# Filter functions and CPMG scaling of the coherence time

The transverse coherence of an electron spin 1/2 is followed in the frame rotating at its mean Larmor frequency. These conventions hold throughout.

- The Hamiltonian is $H=\tfrac{\hbar}{2}\,\delta\omega(t)\,\sigma_z$, where $\delta\omega$ is a real, classical, stationary, Gaussian noise of zero mean, in rad/s.
- Its correlation function and two-sided spectrum are
$$C(\tau)=\langle\delta\omega(0)\,\delta\omega(\tau)\rangle,\qquad S(\omega)=\int_{-\infty}^{\infty}C(\tau)\,e^{i\omega\tau}d\tau .$$
- The π pulses are ideal and instantaneous. The total evolution time is $t$, and $N$ is the number of π pulses.
- The coherence, normalised to its initial magnitude, is $W=e^{-\chi}$. The coherence time $T_2$ is defined by $\chi(T_2)=1$.

## Problem 1: From Gaussian noise to a filter function

Let $y(t')=\pm1$ start at $+1$ and change sign at each π pulse. Show that

$$\chi(t)=\int_0^\infty\frac{d\omega}{\pi}\,S(\omega)\,\frac{F(\omega t)}{\omega^2},\qquad F=\frac{\omega^2}{2}|Y(\omega)|^2,\qquad Y(\omega)=\int_0^t y(t')e^{i\omega t'}dt' .$$

Find $F$ for free decay and for the Hahn echo, whose pulse is at $t/2$.

### Solution

Each π pulse reverses the sign with which later noise adds to the phase. The accumulated phase is therefore, up to an overall sign,

$$\varphi=\int_0^t y(t')\,\delta\omega(t')\,dt' .$$

It is a linear functional of Gaussian noise, so it is a Gaussian variable of zero mean. Hence $\langle e^{-i\varphi}\rangle=e^{-\langle\varphi^2\rangle/2}$ and $\chi=\langle\varphi^2\rangle/2$. Inserting the inverse transform of $S$ gives

$$\chi=\frac12\int_0^t\!\!\int_0^t y(t')y(t'')C(t'-t'')\,dt'dt''
=\frac12\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}S(\omega)|Y(\omega)|^2 .$$

Both $S$ and $|Y|^2$ are even in $\omega$. Folding the integral onto positive frequencies gives $\int_0^\infty (d\omega/2\pi)\,S|Y|^2$, which is the stated form.

For free decay $y=1$, so that $Y=(e^{i\omega t}-1)/(i\omega)$ and

$$F_{\rm free}=2\sin^2\frac{\omega t}{2}.$$

For the echo,

$$Y=\frac{2e^{i\omega t/2}-1-e^{i\omega t}}{i\omega}
=\frac{4e^{i\omega t/2}}{i\omega}\sin^2\frac{\omega t}{4},
\qquad F_{\rm echo}=8\sin^4\frac{\omega t}{4}.$$

At small $\omega t$ the first filter grows as $(\omega t)^2$ and the second as $(\omega t)^4$. The echo thus suppresses slow noise by two further powers of frequency.

## Problem 2: The CPMG filter

In the CPMG sequence the pulses are at $t_j=(j-\tfrac12)\,t/N$, with $j=1,\dots,N$. Derive its filter function.

### Solution

Divide the evolution into $N$ cells of length $\tau=t/N$, each with one pulse at its centre. Cell $n=0,\dots,N-1$ starts with the sign $(-1)^n$. Apart from this sign and the phase factor $e^{i\omega n\tau}$, every cell contributes the echo integral of Problem 1 with $t$ replaced by $\tau$. Therefore

$$Y=\frac{4e^{i\omega\tau/2}}{i\omega}\sin^2\frac{\omega\tau}{4}\sum_{n=0}^{N-1}\left(-e^{i\omega\tau}\right)^n .$$

The squared modulus of the geometric sum is

$$D_N(\omega\tau)=\left|\frac{1-(-1)^Ne^{i\omega t}}{1+e^{i\omega\tau}}\right|^2
=\frac{1-(-1)^N\cos\omega t}{1+\cos\omega\tau}.$$

With $F=\omega^2|Y|^2/2$ this gives

$$F_N=8\sin^4\!\frac{\omega t}{4N}\;D_N=
\begin{cases}
8\sin^4\!\dfrac{\omega t}{4N}\,\dfrac{\sin^2(\omega t/2)}{\cos^2(\omega t/2N)}, & N\ \text{even},\\
8\sin^4\!\dfrac{\omega t}{4N}\,\dfrac{\cos^2(\omega t/2)}{\cos^2(\omega t/2N)}, & N\ \text{odd}.
\end{cases}$$

For $N=1$ the cosines cancel and the echo filter returns.

## Problem 3: Many pulses sample the spectrum

Keep the spacing $\tau=t/N$ fixed and let $N\to\infty$. Let $S$ be continuous for $\omega>0$, and either bounded or of the form $A\omega^{-\gamma}$ with $0\le\gamma\le2$. Show that

$$\chi\simeq\frac{4t}{\pi^2}\sum_{k=1,3,5,\dots}\frac{1}{k^2}\,S\!\left(\frac{k\pi N}{t}\right),$$

where $\simeq$ means that the ratio of both sides to $t$ has the same limit.

### Solution

Put $\theta=\omega\tau$. Problems 1 and 2 give

$$\chi=\int_0^\infty\frac{d\theta}{\pi}\;\tau\,S\!\left(\frac{\theta}{\tau}\right)\frac{8\sin^4(\theta/4)}{\theta^2}\,D_N(\theta).$$

The function $D_N$ is the squared modulus of a sum of $N$ phase factors. Over one period of $\theta$ the cross terms integrate to zero, so its area per period is $2\pi N$. Away from the odd multiples of π it is bounded by $1/\cos^2(\theta/2)$, independently of $N$. After division by $N$, its weight therefore collects at $\theta=k\pi$ with odd $k$:

$$\frac{D_N(\theta)}{N}\;\to\;2\pi\sum_{k\ \rm odd}\delta(\theta-k\pi).$$

The factor multiplying $D_N$ is continuous at these points. It stays bounded as $\theta\to0$, because $\sin^4(\theta/4)/\theta^2$ vanishes as $\theta^2$ and $\gamma\le2$. At large $\theta$ it is bounded by a constant times $\theta^{-2}$, so the contributions of successive periods form a convergent sum and the limit may be taken term by term.

For odd $k$, $\sin^4(k\pi/4)=1/4$. Each peak then contributes

$$\frac{1}{\pi}\,\tau\,S\!\left(\frac{k\pi}{\tau}\right)\frac{8\cdot\frac14}{k^2\pi^2}\,2\pi N=\frac{4t}{\pi^2k^2}\,S\!\left(\frac{k\pi N}{t}\right),$$

and summation gives the result. Keeping the first harmonic gives the estimate

$$\chi\approx\frac{4t}{\pi^2}\,S\!\left(\frac{\pi N}{t}\right).$$

All terms are non-negative, so this estimate is a lower bound on the harmonic sum.

## Problem 4: The scaling law

Let $S(\omega)=A\omega^{-\gamma}$ with $0\le\gamma\le2$.

**(a)** Find $T_2$ for large $N$, with all harmonics kept.

**(b)** Show that for $\gamma=2$ the result holds at every $N\ge1$.

### Solution

**(a)** Every harmonic has the same dependence on $t$ and $N$:

$$\chi\simeq\frac{4A\Lambda_\gamma}{\pi^{2+\gamma}}\,\frac{t^{1+\gamma}}{N^\gamma},\qquad
\Lambda_\gamma=\sum_{k\ \rm odd}k^{-2-\gamma}=\left(1-2^{-2-\gamma}\right)\zeta(2+\gamma).$$

Setting $\chi=1$ gives

$$T_2\simeq\left(\frac{\pi^{2+\gamma}}{4A\Lambda_\gamma}\right)^{1/(1+\gamma)}N^{\gamma/(1+\gamma)} .$$

This use of the fixed-spacing limit is justified because substituting $\omega=x/t$ in Problem 1 gives $\chi=A\,c_N\,t^{1+\gamma}$ at every $N$, where $c_N$ does not depend on $t$. Problem 3 then fixes the limit of $c_NN^\gamma$.

The higher harmonics change the prefactor and leave the exponent untouched. The first harmonic supplies the fraction $1/\Lambda_\gamma$ of $\chi$, which is 0.811 for $\gamma=0$ and 0.986 for $\gamma=2$. For white noise the exponent is zero, and extra pulses do not lengthen $T_2$.

**(b)** Define $G(t')=\int_0^{t'}y(s)\,ds$. It vanishes at both ends of the sequence, so integration by parts gives $|Y|^2=\omega^2|\hat G|^2$, where $\hat G$ is the Fourier transform of $G$. For $S=A/\omega^2$, Parseval's theorem yields

$$\chi=\int_0^\infty\frac{d\omega}{2\pi}\,A\,|\hat G|^2=\frac A2\int_0^tG^2(t')\,dt'.$$

$G$ is a zigzag made of straight pieces that run between zero and $\pm t/2N$. Its mean square is one third of the squared peak, $t^2/(12N^2)$. Thus

$$\chi=\frac{A\,t^3}{24N^2},\qquad T_2=\left(\frac{24N^2}{A}\right)^{1/3}.$$

Since $\Lambda_2=\pi^4/96$, this agrees with part (a), now without a large-$N$ limit.

## Problem 5: Noise from spins at an oxide interface

A model point-like defect spin lies in a semiconductor at depth $d$ below an oxide interface. The interface carries paramagnetic defects of spin 1/2, placed independently and uniformly with areal density $\sigma$. The static field is normal to the interface. The following premises define the model:

- The interface spins are unpolarised and flip independently between $m=\pm\tfrac12$, with the correlation $\langle m(0)m(\tau)\rangle=\tfrac14e^{-|\tau|/\tau_c}$.
- The Zeeman frequencies of the two species differ by much more than their coupling, so the term $S_zI_z$ of the dipolar interaction is kept.
- The summed noise is treated as Gaussian.

Find the placement-averaged variance $b^2=C(0)$ and the spectrum.

### Solution

An interface spin at distance $r$, in a direction at angle $\vartheta$ to the field, shifts the defect's angular frequency by

$$\delta\omega=\kappa\,\frac{1-3\cos^2\vartheta}{r^3}\,m,\qquad \kappa=\frac{\mu_0g_1g_2\mu_B^2}{4\pi\hbar},$$

where $g_1$ and $g_2$ are the g factors of the defect and of the interface spins. With $\cos\vartheta=d/r$ and $r^2=\rho^2+d^2$, where $\rho$ is the in-plane distance, $\rho\,d\rho=r\,dr$. Independent spins add their variances:

$$b^2=\frac{\sigma\kappa^2}{4}\,2\pi\int_d^\infty\frac{dr}{r^5}\left(1-\frac{3d^2}{r^2}\right)^2
=\frac{\sigma\kappa^2}{4}\,\frac{2\pi}{d^4}\left(\frac14-1+\frac98\right)
=\frac{3\pi\sigma\kappa^2}{16\,d^4}.$$

Every spin has the same correlation time, so $C(\tau)=b^2e^{-|\tau|/\tau_c}$ and

$$S(\omega)=\frac{2b^2\tau_c}{1+\omega^2\tau_c^2}.$$

For $\omega\tau_c\gg1$ this is a power law with $\gamma=2$ and $A=2b^2/\tau_c$.

## Problem 6: CPMG on the shallow defect spin

**(a)** Evaluate the harmonic sum of Problem 3 for the interface noise, and find $T_2$ when the pulse spacing is much shorter than $\tau_c$.

**(b)** Evaluate $T_2$ for $N=$ 8, 16 and 32 with these assumed parameters: $d=$ 20 nm, $\sigma=$ 0.05 nm$^{-2}$, $\tau_c=$ 0.2 ms, $g_1=$ 1.9 and $g_2=$ 2.0. Check the values against the finite-$N$ time integral of Problem 1.

### Solution

**(a)** Let $u=t/(2N\tau_c)$. The partial-fraction expansion of the hyperbolic tangent is

$$\sum_{k\ \rm odd}\frac{1}{k^2+c^2}=\frac{\pi}{4c}\tanh\frac{\pi c}{2}.$$

Splitting $1/[k^2(1+k^2a^2)]=1/k^2-1/(k^2+a^{-2})$, with $a=\pi N\tau_c/t=\pi/(2u)$, gives

$$\chi\simeq b^2\tau_c\,t\left(1-\frac{\tanh u}{u}\right).$$

For $u\ll1$ the bracket tends to $u^2/3$. Then

$$\chi\approx\frac{b^2t^3}{12N^2\tau_c},\qquad
T_2\approx\left(\frac{12\,\tau_cN^2}{b^2}\right)^{1/3}
=\left(\frac{64\,\tau_c\,N^2d^4}{\pi\sigma\kappa^2}\right)^{1/3}.$$

This is the law of Problem 4 with $\gamma=2$, so $T_2\propto N^{2/3}$. The depth enters as $d^{4/3}$. Halving the depth at fixed $\sigma$ and $\tau_c$ is therefore compensated by four times as many pulses.

For $u\gg1$ the bracket tends to 1 and $\chi\to b^2\tau_ct$. The pulses then sample the flat part of the spectrum, and the dependence on $N$ disappears.

The plot below shows the bracket, $\chi/(b^2\tau_ct)$, as a function of $u$ alone, together with its two limits; in this form no values of $b$, $\tau_c$ or $N$ need to be fixed. The full curve follows $u^2/3$ at small $u$ and bends over towards 1 at large $u$, staying below both limits. Where these cross, at $u=\sqrt3$, the bracket is 0.46, so the crossover between the two regimes is gradual.

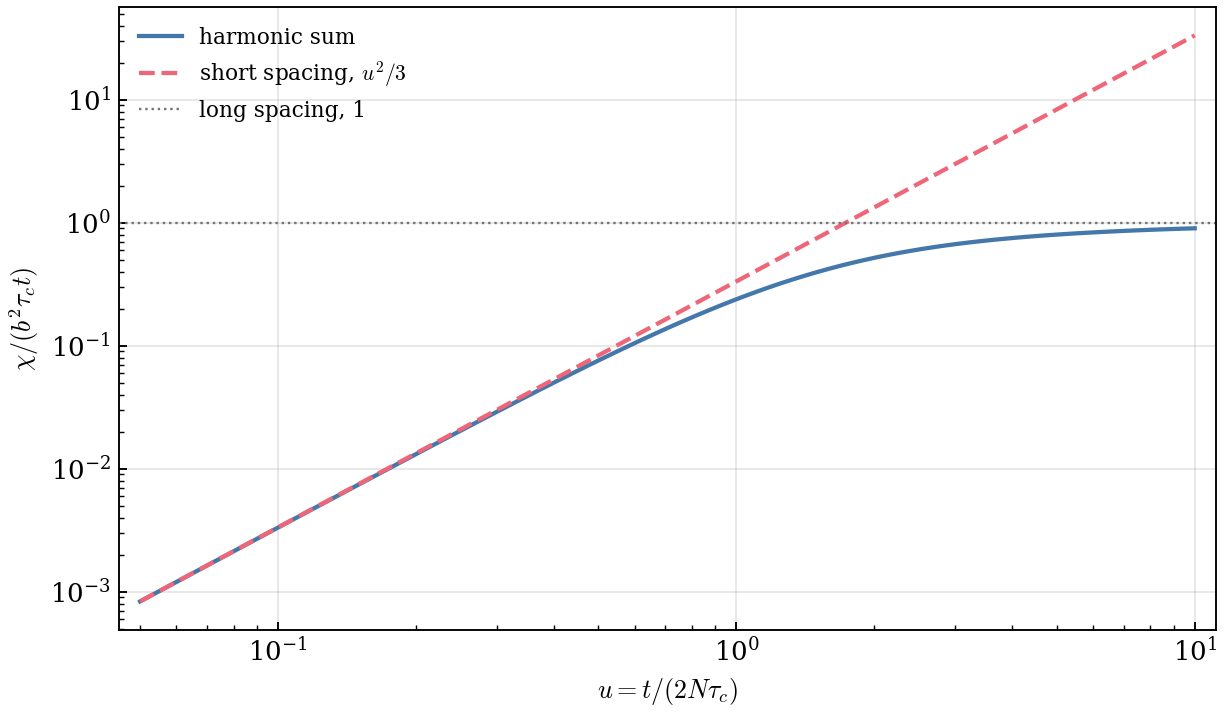

**(b)** The assumed parameters give $b=$ 1.33 × 10⁵ rad/s. For the check, write the time integral as a sum over the sign changes of $y$. Define

$$K(\tau)=b^2\tau_c^2\left(e^{-|\tau|/\tau_c}+\frac{|\tau|}{\tau_c}\right),$$

which satisfies $K''=C$. Two integrations by parts then yield

$$\chi=-\frac12\sum_{i,j=0}^{N+1}c_ic_j\,K(t_i-t_j).$$

Here $t_0=0$, $t_{N+1}=t$, and the other $t_j$ are the pulse times. The jumps of $y$ are $c_0=1$, $c_j=2(-1)^j$ for $1\le j\le N$, and $c_{N+1}=(-1)^{N+1}$. This sum involves neither a large-$N$ limit nor an expansion in $u$. The last column below is its value at the $T_2$ of part (a).

| $N$ | $T_2$ (ms) | $u=T_2/(2N\tau_c)$ | finite-$N$ $\chi(T_2)$ |
|---|---|---|---|
| 8 | 0.206 | 0.0642 | 0.996 |
| 16 | 0.326 | 0.0510 | 0.998 |
| 32 | 0.518 | 0.0405 | 0.999 |

In all three rows $u$ is below 1/10, as the expansion requires, and the finite-$N$ sum equals the defining value $\chi=1$ to within one part in a hundred. Going from 8 to 32 pulses multiplies the model's coherence time by $4^{2/3}=$ 2.52.